\section*{Does the position of a driven quantum oscillator commute with itself at a later time?}

\textbf{Question.} I am working with the Hamiltonian
\begin{equation}\label{eq:H}
H(t)=\frac{p^2}{2m}+\frac12 m\omega^2x^2-F(t)\,x ,
\end{equation}
where $F(t)$ is a given external force. Since $H$ depends on time, I cannot write the evolution operator as $e^{-iHt/\hbar}$. How do I find the Heisenberg operator $x(t)$ in spite of that, and what is $[x(t),x(t')]$? Does this commutator depend on the force, or on the state in which the oscillator started? I would also like to see what it implies, and how large it is, for the stretching vibration of N$_2$ treated as harmonic.

\bigskip
\textbf{Answer.} The commutator is $(i\hbar/m\omega)\sin\omega(t'-t)$ times the identity operator, whatever the force and the state, under the following premises.

The mass $m$ and the angular frequency $\omega$ are positive constants, the coordinate ranges over the whole real line, and $[x,p]=i\hbar$. The force is a real, piecewise continuous, prescribed function of time, so it commutes with every operator. A multiple of the identity is called a c-number, and the identity itself is not written. Operator equations are understood as acting on smooth, rapidly decreasing wave functions.

The unitary evolution operator $U(t)$ and the Heisenberg form of a time-independent operator $A$ are defined by
\begin{equation}\label{eq:U}
i\hbar\,\frac{dU}{dt}=H(t)\,U(t),\qquad U(0)=1,\qquad A(t)=U^\dagger(t)\,A\,U(t).
\end{equation}
Thus $x$ and $p$ without an argument are the Schr\"odinger operators, equal to $x(0)$ and $p(0)$, while $H(t)$ keeps its meaning as the Schr\"odinger operator \eqref{eq:H}. Expectation values are taken in the state at time zero. Throughout, $t,t'\ge 0$, the time difference is $\tau=t'-t$, and the period is $T=2\pi/\omega$.

\subsection*{Problem 1. The equations of motion}

Find the differential equations obeyed by $x(t)$ and $p(t)$ without constructing $U(t)$, and find their commutator at equal times.

\textbf{Solution.} The adjoint of the equation for $U$ is $-i\hbar\,dU^\dagger/dt=U^\dagger H(t)$. The product rule applied to $U^\dagger AU$ then gives
\begin{equation}\label{eq:heis}
\frac{dA(t)}{dt}=\frac{i}{\hbar}\,U^\dagger(t)\,[H(t),A]\,U(t).
\end{equation}
This step involves the Hamiltonian at the single time $t$, so it holds whether or not the Hamiltonians at different times commute.

The rule $[AB,C]=A[B,C]+[A,C]B$ yields $[p^2,x]=-2i\hbar p$ and $[x^2,p]=2i\hbar x$. Hence
\begin{equation}
[H(t),x]=-\frac{i\hbar}{m}\,p,\qquad [H(t),p]=i\hbar\left(m\omega^2x-F(t)\right).
\end{equation}
Insert these in \eqref{eq:heis}. Since $F(t)$ is a c-number, $U^\dagger F(t)U=F(t)$, and
\begin{equation}\label{eq:eom}
\dot x(t)=\frac{p(t)}{m},\qquad \dot p(t)=-m\omega^2x(t)+F(t).
\end{equation}
These are Hamilton's equations for the classical oscillator, with operators as the unknowns. At equal times the factors $UU^\dagger$ between the operators cancel, which leaves $[x(t),p(t)]=U^\dagger[x,p]\,U=i\hbar$.

\subsection*{Problem 2. The Heisenberg solution}

Solve \eqref{eq:eom} for an arbitrary force, expressing $x(t)$ and $p(t)$ through $x$ and $p$.

\textbf{Solution.} Introduce a length $x_0$ and a lowering operator $a$ by
\begin{equation}\label{eq:a}
x_0=\sqrt{\frac{\hbar}{2m\omega}},\qquad a=\frac{1}{2x_0}\left(x+\frac{ip}{m\omega}\right).
\end{equation}
Then $[a,a^\dagger]=1$, $x=x_0(a+a^\dagger)$ and $p=-im\omega x_0(a-a^\dagger)$. Because $1/(2m\omega x_0)=x_0/\hbar$, the two equations \eqref{eq:eom} combine into one:
\begin{equation}
\dot a(t)=-i\omega\,a(t)+\frac{ix_0}{\hbar}\,F(t).
\end{equation}
Multiplication by $e^{i\omega t}$ turns this into $\frac{d}{dt}\left[e^{i\omega t}a(t)\right]=(ix_0/\hbar)\,e^{i\omega t}F(t)$. The right side contains no unknown, so integration from $0$ to $t$ gives the unique solution with $a(0)=a$:
\begin{equation}\label{eq:at}
a(t)=e^{-i\omega t}\left[a+\alpha(t)\right],\qquad \alpha(t)=\frac{ix_0}{\hbar}\int_0^t e^{i\omega s}F(s)\,ds .
\end{equation}
Now form $x(t)=x_0[a(t)+a^\dagger(t)]$. The operator part is $x_0(ae^{-i\omega t}+a^\dagger e^{i\omega t})$, which \eqref{eq:a} converts back to $x$ and $p$. The c-number part is $2x_0\,\mathrm{Re}[e^{-i\omega t}\alpha(t)]$, in which $\mathrm{Re}[ie^{-i\omega(t-s)}]=\sin\omega(t-s)$ and $2x_0^2/\hbar=1/(m\omega)$. The result is
\begin{equation}\label{eq:x}
\boxed{\,x(t)=x\cos\omega t+\frac{p}{m\omega}\sin\omega t+\xi(t)\,}
\end{equation}
with
\begin{equation}\label{eq:xi}
\xi(t)=\frac{1}{m\omega}\int_0^t\sin\omega(t-s)\,F(s)\,ds .
\end{equation}
The momentum is $m\dot x(t)$. Differentiating the upper limit of the integral contributes nothing, because the sine vanishes at $s=t$, so
\begin{equation}\label{eq:p}
p(t)=p\cos\omega t-m\omega x\sin\omega t+\int_0^t\cos\omega(t-s)\,F(s)\,ds .
\end{equation}
A second differentiation shows that $m\ddot\xi+m\omega^2\xi=F$ wherever $F$ is continuous, with $\xi(0)=\dot\xi(0)=0$. Thus $\xi(t)$ is the trajectory of a classical oscillator that starts at rest at the origin. The whole effect of the force on $x(t)$ is to add this c-number to the operator of the undriven oscillator.

\subsection*{Problem 3. The commutator at unequal times}

Compute $[x(t),x(t')]$ and the corresponding commutators involving the momentum. At which time differences do the two positions commute?

\textbf{Solution.} Write \eqref{eq:x} once for $t$ and once for $t'$. The c-numbers $\xi(t)$ and $\xi(t')$ commute with everything and drop out. Since $[x,x]=[p,p]=0$, two cross terms remain:
\begin{equation}
[x(t),x(t')]=\frac{\cos\omega t\,\sin\omega t'}{m\omega}\,[x,p]+\frac{\sin\omega t\,\cos\omega t'}{m\omega}\,[p,x].
\end{equation}
With $[p,x]=-i\hbar$ and the subtraction formula for the sine,
\begin{equation}\label{eq:comm}
\boxed{\,[x(t),x(t')]=\frac{i\hbar}{m\omega}\,\sin\omega(t'-t)\,}
\end{equation}
The right side is a c-number, so its expectation value is the same in every normalised state, pure or mixed. It contains no trace of $F$. It depends on the two times through their difference, even though the Hamiltonian is not invariant under time translation.

Applying $m\,\partial/\partial t'$ to \eqref{eq:comm}, and then $m\,\partial/\partial t$ to the outcome, gives
\begin{equation}
[x(t),p(t')]=i\hbar\cos\omega\tau,\qquad [p(t),p(t')]=i\hbar\,m\omega\sin\omega\tau .
\end{equation}
At $\tau=0$ the first of these reproduces the equal-time commutator of Problem 1.

The two positions commute when $\tau$ is a whole multiple of $T/2$, and their commutator has its largest magnitude at odd multiples of $T/4$. Both facts can be read from \eqref{eq:x} and \eqref{eq:p}, which imply
\begin{equation}
\begin{aligned}
x(t+T/2)-\xi(t+T/2)&=-\left[x(t)-\xi(t)\right],\\
x(t+T/4)-\xi(t+T/4)&=\frac{p(t)-m\dot\xi(t)}{m\omega}.
\end{aligned}
\end{equation}
Up to a c-number, the position half a period later is minus the present position, and the position a quarter period later is the present momentum divided by $m\omega$.

\subsection*{Problem 4. The free limit}

Take $\omega\to0$ at fixed $m$, $t$, $t'$ and $F$. Bound the relative difference between the commutator of the oscillator and that of the free particle.

\textbf{Solution.} In this limit $\cos\omega t\to1$ and $\sin\omega(t-s)/\omega\to t-s$, uniformly on the finite interval of integration. Equations \eqref{eq:x}, \eqref{eq:xi} and \eqref{eq:comm} become
\begin{equation}\label{eq:free}
\begin{aligned}
x(t)&=x+\frac{p\,t}{m}+\frac1m\int_0^t(t-s)\,F(s)\,ds,\\
[x(t),x(t')]&=\frac{i\hbar}{m}\,(t'-t).
\end{aligned}
\end{equation}
The first line solves \eqref{eq:eom} with $\omega=0$, and the second follows from it directly, since $[x+pt/m,\;x+pt'/m]=i\hbar(t'-t)/m$. A particle under a spatially uniform force therefore has the same commutator as a free one.

For $\omega>0$ and $\tau\ne0$ the ratio of \eqref{eq:comm} to the free value is $\sin\omega\tau/(\omega\tau)$. The inequality $|\sin u|\le|u|$ and Taylor's theorem, in the form $|\sin u-u|\le|u|^3/6$, give
\begin{equation}\label{eq:dev}
0\le1-\frac{\sin\omega\tau}{\omega\tau}\le\frac{(\omega\tau)^2}{6}.
\end{equation}
The restoring force thus first enters the commutator at third order in the time difference.

\subsection*{Problem 5. Why the commutator is a c-number}

Set $F=0$ and replace the harmonic potential by a real polynomial $V(x)$ that is bounded below. Find the Taylor coefficients of $[x,x(t)]$ through order $t^3$, and deduce a necessary condition for this commutator to be a c-number at all times.

\textbf{Solution.} Equation \eqref{eq:heis}, together with $[p,f(x)]=-i\hbar f'(x)$ for a polynomial $f$, gives the derivatives at time zero:
\begin{equation}
\dot x(0)=\frac pm,\qquad \ddot x(0)=-\frac{V'(x)}{m},\qquad \dddot x(0)=-\frac{p\,V''(x)+V''(x)\,p}{2m^2}.
\end{equation}
Their commutators with $x$ are $i\hbar/m$, zero and $-i\hbar V''(x)/m^2$, respectively. As a formal power series in $t$,
\begin{equation}
[x,x(t)]=\frac{i\hbar}{m}\left[t-\frac{V''(x)}{6m}\,t^3+\dots\right].
\end{equation}
The coefficient of $t^3$ is a c-number if and only if $V''$ is constant. The potential must therefore be at most quadratic, which means that the equations of motion are linear. For $V''=m\omega^2$ the series agrees with the expansion of \eqref{eq:comm}. Adding $\lambda x^4$ with $\lambda>0$ to the harmonic potential adds the operator $12\lambda x^2$ to $V''$, and the expectation value of the commutator then depends on the state.

\subsection*{Problem 6. Position spreads at two times}

Return to the Hamiltonian \eqref{eq:H}. Define $\delta x(t)=x(t)-\langle x(t)\rangle$ and $\Delta x(t)=\langle\delta x(t)^2\rangle^{1/2}$. Find a lower bound on $\Delta x(t)\,\Delta x(t')$. Then compute $\langle\delta x(t)\,\delta x(t')\rangle$ for an oscillator that starts in an energy eigenstate of the undriven Hamiltonian.

\textbf{Solution.} The c-number $\xi(t)$ appears in both $x(t)$ and its mean, so it cancels from $\delta x(t)$. The force moves the mean position and leaves the spread as it would be without the force.

Robertson's inequality states that $\Delta A\,\Delta B\ge\frac12|\langle[A,B]\rangle|$ for two observables in a state on which both products $AB$ and $BA$ are defined. With \eqref{eq:comm} it becomes
\begin{equation}\label{eq:unc}
\Delta x(t)\,\Delta x(t')\ge\frac{\hbar}{2m\omega}\,|\sin\omega\tau|=x_0^2\,|\sin\omega\tau| .
\end{equation}
The two spreads refer to separate, identically prepared ensembles, one measured at $t$ and the other at $t'$. In the free limit the bound is $\hbar|\tau|/(2m)$.

The undriven Hamiltonian is $H_0=\hbar\omega(a^\dagger a+\frac12)$. Its eigenstates $|n\rangle$, with $n=0,1,2,\dots$, obey $a|n\rangle=\sqrt n\,|n-1\rangle$. In such a state $\langle a\rangle=\langle a^2\rangle=0$, $\langle a^\dagger a\rangle=n$ and $\langle aa^\dagger\rangle=n+1$. Hence $\delta x(t)=x_0(ae^{-i\omega t}+a^\dagger e^{i\omega t})$, and
\begin{equation}\label{eq:corr}
\begin{aligned}
\langle\delta x(t)\,\delta x(t')\rangle&=x_0^2\left[(n+1)\,e^{i\omega\tau}+n\,e^{-i\omega\tau}\right]\\
&=x_0^2\left[(2n+1)\cos\omega\tau+i\sin\omega\tau\right].
\end{aligned}
\end{equation}
Exchanging the two operators conjugates this expression, so the mean commutator is $2i$ times its imaginary part. That is $2ix_0^2\sin\omega\tau$, in agreement with \eqref{eq:comm}; all the dependence on $n$ sits in the real part.

Setting $\tau=0$ gives $\Delta x(t)=x_0\sqrt{2n+1}$. In particular $x_0$ is the position spread of the ground state, and an oscillator that starts in the ground state turns \eqref{eq:unc} into an equality at $\tau=T/4$, under any force.

\subsection*{Problem 7. The commutator as a response function}

In addition to the force $F$, an instantaneous impulse $J$ is delivered at time $t'$. It is represented by the unitary operator $K=e^{iJx/\hbar}$, for which $K^\dagger xK=x$ and $K^\dagger pK=p+J$. Find the change in the position at a time $t>t'$.

\textbf{Solution.} Evolution from $t'$ to $t$ is effected by $U(t)U^\dagger(t')$. The evolution operator including the impulse is therefore
\begin{equation}
U_J(t)=U(t)\,U^\dagger(t')\,K\,U(t')=U(t)\,e^{iJx(t')/\hbar}.
\end{equation}
The new Heisenberg position is $x_J(t)=U_J^\dagger(t)\,x\,U_J(t)=e^{-B}x(t)\,e^{B}$, with $B=iJx(t')/\hbar$. In the expansion $e^{-B}Ae^{B}=A+[A,B]+\frac12[[A,B],B]+\dots$ the first commutator is a c-number by \eqref{eq:comm}, so all further terms vanish. This leaves
\begin{equation}\label{eq:kick}
x_J(t)-x(t)=\frac{iJ}{\hbar}\,[x(t),x(t')]=\frac{J}{m\omega}\,\sin\omega(t-t').
\end{equation}
For $t<t'$ the impulse has not yet acted and the change is zero. With the unit step function $\theta$, the displacement per unit impulse is
\begin{equation}
\chi(t-t')=\frac{i}{\hbar}\,\theta(t-t')\,[x(t),x(t')]=\theta(t-t')\,\frac{\sin\omega(t-t')}{m\omega}.
\end{equation}
This is the kernel of \eqref{eq:xi}: $\xi(t)=\int_0^t\chi(t-s)F(s)\,ds$. For $t>t'$ the commutator is thus $-i\hbar$ times the classical Green function. The response is linear for an impulse of any size, and it is the same in every state.

\subsection*{Problem 8. Driving the ground state}

The oscillator starts in $|0\rangle$. Find the probability $P_n$ of finding it in $|n\rangle$ at time $t$. Specialise to a rectangular pulse, $F=F_0$ for $0<t<t_p$ and $F=0$ afterwards.

\textbf{Solution.} The Schr\"odinger state is $|\psi(t)\rangle=U(t)|0\rangle$. From $aU(t)=U(t)a(t)$, equation \eqref{eq:at} and $a|0\rangle=0$,
\begin{equation}
a\,|\psi(t)\rangle=e^{-i\omega t}\alpha(t)\,|\psi(t)\rangle .
\end{equation}
The state is an eigenvector of $a$, that is, a coherent state. Its amplitudes $c_n=\langle n|\psi(t)\rangle$ satisfy $\sqrt{n+1}\,c_{n+1}=e^{-i\omega t}\alpha\,c_n$, so $|c_n|^2=|c_0|^2|\alpha|^{2n}/n!$. Normalisation fixes $|c_0|^2=e^{-|\alpha|^2}$, and the result is a Poisson distribution with mean $\bar n$:
\begin{equation}\label{eq:poisson}
P_n=e^{-\bar n}\,\frac{\bar n^{\,n}}{n!},\qquad \bar n=|\alpha(t)|^2 .
\end{equation}

For the pulse, let $d=F_0/(m\omega^2)$ be the shift of the equilibrium position under the constant force $F_0$. The integral \eqref{eq:xi} gives $\xi(t)=d\,(1-\cos\omega t)$ during the pulse. For $t\ge t_p$ it gives $d\,[\cos\omega(t-t_p)-\cos\omega t]$, or
\begin{equation}\label{eq:pulse}
\xi(t)=2d\,\sin\frac{\omega t_p}{2}\,\sin\omega\!\left(t-\frac{t_p}{2}\right).
\end{equation}
Since $\langle x\rangle=\langle p\rangle=0$ in the ground state, $\xi(t)$ is also the mean position. After the pulse, \eqref{eq:at} yields
\begin{equation}\label{eq:nbar}
\alpha=\frac{d}{2x_0}\left(e^{i\omega t_p}-1\right),\qquad \bar n=\frac{d^2}{x_0^2}\,\sin^2\frac{\omega t_p}{2}.
\end{equation}
The mean energy gained is $\bar n\hbar\omega=2m\omega^2d^2\sin^2(\omega t_p/2)$. It equals the energy of a classical oscillator with the amplitude of \eqref{eq:pulse}.

\subsection*{Problem 9. The commutator for the N$_2$ stretch}

Model N$_2$ as two labelled point masses, each of mass $M=14.003$ amu, moving along a fixed axis with coordinates $q_1,q_2$ and momenta $p_1,p_2$. They interact through the potential $\frac12k(q_2-q_1-r_e)^2$, where $r_e$ is the equilibrium bond length. A stretching force acts as $+F(t)$ on atom 2 and $-F(t)$ on atom 1. Fix $k$ by an assumed, round vibrational wavenumber $\tilde\nu=2400\ \mathrm{cm}^{-1}$, with $\omega=2\pi c\tilde\nu$ and $c$ the speed of light; the numbers that follow are those of this model. Reduce the problem to \eqref{eq:H} and evaluate the commutator and the bound \eqref{eq:unc}.

\textbf{Solution.} Introduce relative and centre-of-mass variables,
\begin{equation}
x=q_2-q_1-r_e,\quad p=\frac{p_2-p_1}{2},\quad Q=\frac{q_1+q_2}{2},\quad P=p_1+p_2 .
\end{equation}
They obey $[x,p]=[Q,P]=i\hbar$, and each member of one pair commutes with each member of the other. The kinetic energy separates as
\begin{equation}
\frac{p_1^2+p_2^2}{2M}=\frac{P^2}{4M}+\frac{p^2}{2m},\qquad m=\frac M2 .
\end{equation}
The external forces contribute $-F(t)(q_2-q_1)=-F(t)x-F(t)r_e$. The last term is a c-number and $P^2/(4M)$ commutes with $x$ and $p$, so neither enters the equations of motion of the bond. What remains is \eqref{eq:H} with the reduced mass $m$ and $k=m\omega^2$, and $x$ is the extension of the bond.

The inputs give $m=7.002$ amu, $\omega=0.452\ \mathrm{fs}^{-1}$, $T=13.9$ fs, $\hbar\omega=298$ meV and $k=2.38$ nN/pm. The ground-state spread and the amplitude of the commutator are
\begin{equation}
x_0=3.17\ \mathrm{pm},\qquad \frac{\hbar}{m\omega}=2x_0^2=20.1\ \mathrm{pm}^2 .
\end{equation}
Write $[x(t),x(t')]=iC(\tau)$. The table lists $C$ from \eqref{eq:comm}, its free counterpart $\hbar\tau/m$ from \eqref{eq:free}, and the lower bound $|C|/2$ on the product of the spreads.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\tau/T$ & $\tau$ (fs) & $C$ (pm$^2$) & $\hbar\tau/m$ (pm$^2$) & $|C|/2$ (pm$^2$)\\
\hline
$1/16$ & $0.869$ & $7.68$ & $7.88$ & $3.84$\\
$1/8$ & $1.74$ & $14.2$ & $15.8$ & $7.09$\\
$1/4$ & $3.47$ & $20.1$ & $31.5$ & $10.0$\\
$1/2$ & $6.95$ & $0$ & $63.0$ & $0$\\
$3/4$ & $10.4$ & $-20.1$ & $94.6$ & $10.0$\\
\hline
\end{tabular}
\end{center}

In the first row $C$ lies 2.55\% below the free value, within the limit of 2.57\% set by \eqref{eq:dev}. Bond extensions 6.95 fs apart are commuting observables. For a separation of 3.47 fs the bound is at its largest: a state prepared with a spread of 1 pm in the bond length has a spread of at least 10.0 pm that much later, whatever force $F(t)$ is applied in between.

The plot below shows $C(\tau)$ over one period of the model bond, with $m=7.002$ amu and $T=13.9$ fs, together with the free value $\hbar\tau/m$ for the same mass. The two curves agree at short times, but the free value keeps growing, while the restoring force turns $C$ over at $20.1$ pm$^2$ for $\tau=T/4$ and takes it through zero at $\tau=T/2$. Neither curve depends on the force $F(t)$ or on the initial state.

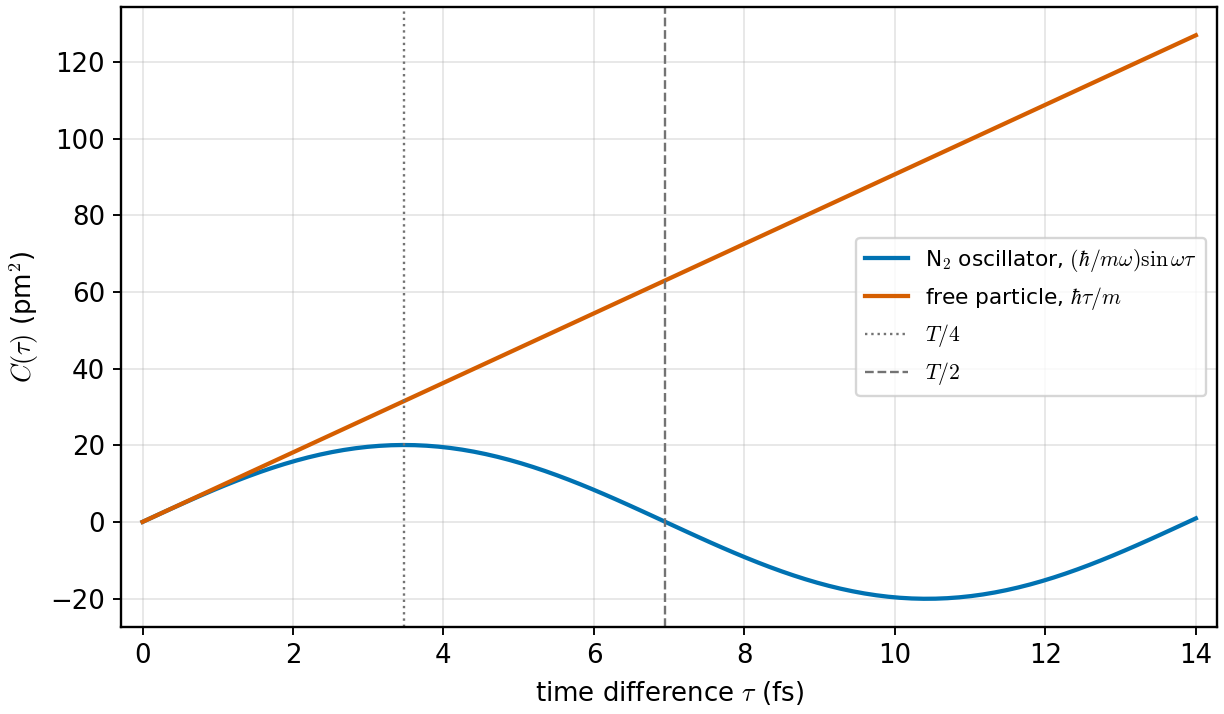

\subsection*{Problem 10. A force pulse on the N$_2$ bond}

The model molecule starts in its vibrational ground state. A rectangular pulse of assumed strength $F_0=5$ nN stretches it for half a period. Find $x(t)$ after the pulse, the level populations and the energy absorbed. Compare with a pulse lasting a full period, and give the commutator in both cases.

\textbf{Solution.} The shift of the equilibrium position is $d=F_0/k=2.10$ pm. For $t_p=T/2$, equation \eqref{eq:pulse} reduces to $\xi(t)=-2d\cos\omega t$, so
\begin{equation}
x(t)=(x-2d)\cos\omega t+\frac{p}{m\omega}\sin\omega t,\qquad t\ge T/2 .
\end{equation}
The mean bond extension oscillates with amplitude $2d=4.21$ pm, while by \eqref{eq:corr} its spread stays at $x_0=3.17$ pm. Equations \eqref{eq:nbar} and \eqref{eq:poisson} give $\bar n=d^2/x_0^2=0.441$ and
\begin{equation}
P_0=0.643,\qquad P_1=0.284,\qquad P_2=0.0626 .
\end{equation}
The mean energy absorbed is $\bar n\hbar\omega=131$ meV. It equals the work $2F_0d$ done by the constant force while the mean extension grows from $0$ to $2d$.

For $t_p=T$ the factor $\sin(\omega t_p/2)$ vanishes. Then $\xi=0$ and $\bar n=0$ after the pulse, and the molecule is back in its ground state.

The shorter pulse leaves the molecule vibrationally excited with probability $1-P_0=0.357$, and the longer one with probability zero. Their Heisenberg operators $x(t)$ differ by a c-number, so before, during and after either pulse the bond extension of the model obeys the same relation,
\begin{equation}
[x(t),x(t')]=i\,\left(20.1\ \mathrm{pm}^2\right)\sin\frac{2\pi(t'-t)}{T},\qquad T=13.9\ \mathrm{fs}.
\end{equation}